\section*{The Redmond form at contact: a wrong result and its repair}

\paragraph{Setting.}
Final state of $e^++\mathrm{H}\to e^++e^-+p$; nonrelativistic, atomic units, proton infinitely heavy at the origin. Pairs $j=1,2,3$ are $e^+p$, $e^-p$, $e^+e^-$, with charge products $z_j=1,-1,-1$ and reduced masses $\mu_j=1,1,\tfrac12$. Put $\mathbf r_3=\mathbf r_1-\mathbf r_2$, $\mathbf k_3=(\mathbf k_1-\mathbf k_2)/2$, $V_j=z_j/r_j$, $\eta_j=z_j\mu_j/k_j$, with all $k_j>0$. Then
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+\sum_jV_j,\qquad E=\tfrac12(k_1^2+k_2^2).
\end{equation}
For incoming waves write
\begin{equation}
\Psi=e^{i\mathbf k_1\cdot\mathbf r_1+i\mathbf k_2\cdot\mathbf r_2}\prod_jf_j(s_j),\qquad s_j=k_jr_j+\mathbf k_j\cdot\mathbf r_j .
\end{equation}
The Redmond form is
\begin{equation}\label{eq:redmond}
f_j=\exp(-i\eta_j\ln s_j).
\end{equation}
Conjugation and reversal of all momenta give the outgoing form. Wanted: the density $D=|\Psi|^2$ at $e^+e^-$ contact, far from the proton.

\paragraph{Wrong attempt.}
Both light particles are far from the proton, so use \eqref{eq:redmond}. Each factor is a pure phase:
\begin{equation}\label{eq:wrong}
D=\lim_{r_3\to0}\prod_j\bigl|e^{-i\eta_j\ln s_j}\bigr|^2=1\qquad\text{(wrong)}.
\end{equation}
The attraction would leave the contact density unchanged at every $k_3$.

\paragraph{Symptom.}
Substitute into the Schr\"odinger equation. From $|\nabla s_j|^2=2k_js_j/r_j$, $\mathbf k_j\cdot\nabla s_j=k_js_j/r_j$ and $\nabla^2s_j=2k_j/r_j$,
\begin{equation}\label{eq:res}
\frac{(H-E)\Psi}{\Psi}=-\sum_j\frac{k_j}{\mu_jr_j}\frac{L_jf_j}{f_j}-(\mathbf g_1-\mathbf g_2)\cdot\mathbf g_3,
\end{equation}
where $\mathbf g_j=\nabla_{\mathbf r_j}\ln f_j$ and
\begin{equation}
L_jf=s_jf''+(1+is_j)f'-\eta_jf .
\end{equation}
For \eqref{eq:redmond}, pair $j$ contributes $V_j\eta_j/s_j$, and $\mathbf g_j=-i\eta_j\nabla s_j/s_j$. If all $r_j$ and $s_j$ grow in proportion to a length $\rho$, the residual is $O(\rho^{-2})$. But since $s_3\le2k_3r_3$, the third pair's residual relative to its potential obeys
\begin{equation}
\frac{|\eta_3|}{s_3}\ge Q=\frac1{4k_3^2r_3}.
\end{equation}
At contact it diverges: the error outgrows the potential that the phase was to cancel.

\paragraph{Faulty line.}
Equation \eqref{eq:wrong} sends $s_3\to0$ in a form that requires every $s_j$ to be large.

\paragraph{Mended derivation.}
Fix $\mathbf r_3$ and the momenta. Let $R=|\mathbf r_1+\mathbf r_2|/2\to\infty$, with $s_1,s_2$ growing in proportion to $R$. Keep \eqref{eq:redmond} for pairs 1 and 2. Their terms in \eqref{eq:res} are $O(R^{-2})$ and the cross term is $O(R^{-1})$, leaving $L_3f_3=0$. This is Kummer's equation, with regular solution
\begin{equation}\label{eq:kummer}
f_j=N_j\,{}_1F_1(i\eta_j;1;-is_j).
\end{equation}
For $s\to\infty$ at fixed $\eta$,
\begin{equation}
{}_1F_1(i\eta;1;-is)=\frac{e^{\pi\eta/2}}{\Gamma(1-i\eta)}\,e^{-i\eta\ln s}+O(s^{-1}).
\end{equation}
Matching to \eqref{eq:redmond} fixes
\begin{equation}
N_j=e^{-\pi\eta_j/2}\,\Gamma(1-i\eta_j),\qquad |N_j|^2=\frac{2\pi\eta_j}{e^{2\pi\eta_j}-1}.
\end{equation}
With ${}_1F_1(i\eta;1;0)=1$ and $\eta_3=-1/(2k_3)$, the limit $R\to\infty$ gives
\begin{equation}
D=|N_3|^2=\frac{\pi/k_3}{1-e^{-\pi/k_3}}.
\end{equation}

\paragraph{Size of the error.}
Equation \eqref{eq:wrong} is too small by the factor $D$, which grows as $\pi/k_3$ for $k_3\to0$. For three relative energies $k_3^2$ of the emerging pair:
\begin{center}
\begin{tabular}{cccc}
Energy (eV) & $\eta_3$ & $Q$ at $r_3=1$ bohr & $D$\\
\hline
10 & $-0.825$ & 0.680 & 5.21\\
1 & $-2.61$ & 6.80 & 16.4\\
0.1 & $-8.25$ & 68.0 & 51.8
\end{tabular}
\end{center}

Replacing the Redmond phase of pair 3 by the Kummer function changes the contact density from 1 to $D=|N_3|^2$, plotted here against the relative energy $k_3^2$ for $R\to\infty$, with the three tabulated values marked. At low energy the curve follows $\pi/k_3$, so the error of \eqref{eq:wrong} grows without bound. At high energy it falls towards the Redmond value 1 from above, coming close only when $\pi/k_3\ll1$.

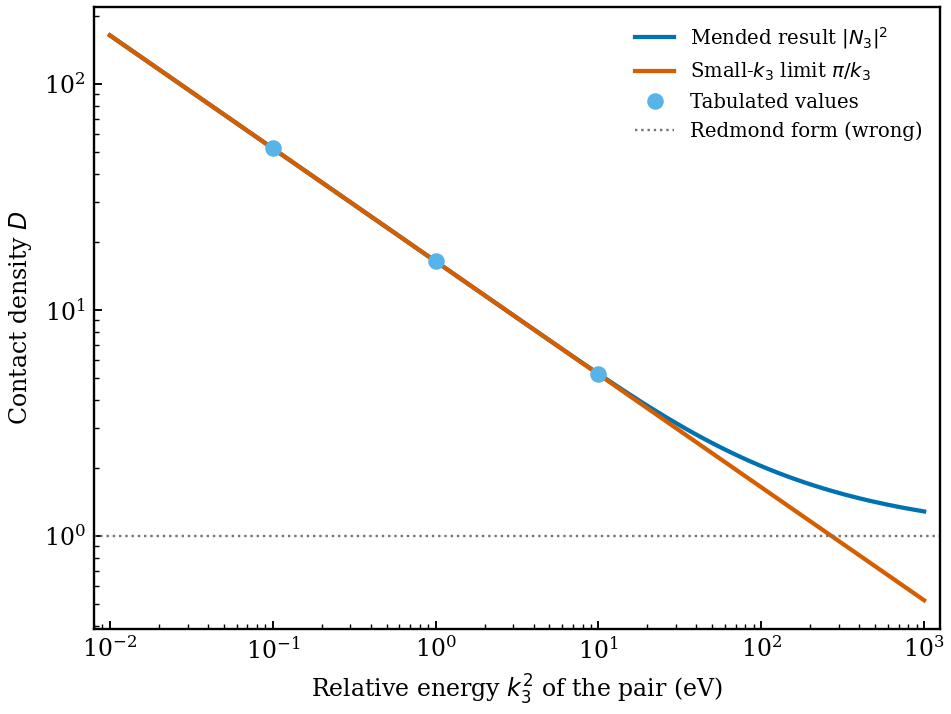

\paragraph{The same slip at threshold.}
Using \eqref{eq:kummer} for all three pairs gives the 3C function, which reproduces \eqref{eq:redmond} when all $s_j$ are large. Its density at the origin is $\prod_j|N_j|^2$. Shrink all momenta in proportion: the attractive factors grow as powers, while
\begin{equation}
|N_1|^2\sim\frac{2\pi}{k_1}\,e^{-2\pi/k_1},
\end{equation}
so the product vanishes exponentially. But $f_j'(0)=\eta_jf_j(0)$, so near the origin the residual \eqref{eq:res} tends to $\tfrac12(\mathbf n_1+\mathbf n_2)\cdot\mathbf n_3$, with $\mathbf n_j=\hat{\mathbf r}_j+\hat{\mathbf k}_j$. This stays fixed as $E\to0$. The exponential therefore belongs to the 3C ansatz and establishes no threshold law for ionisation.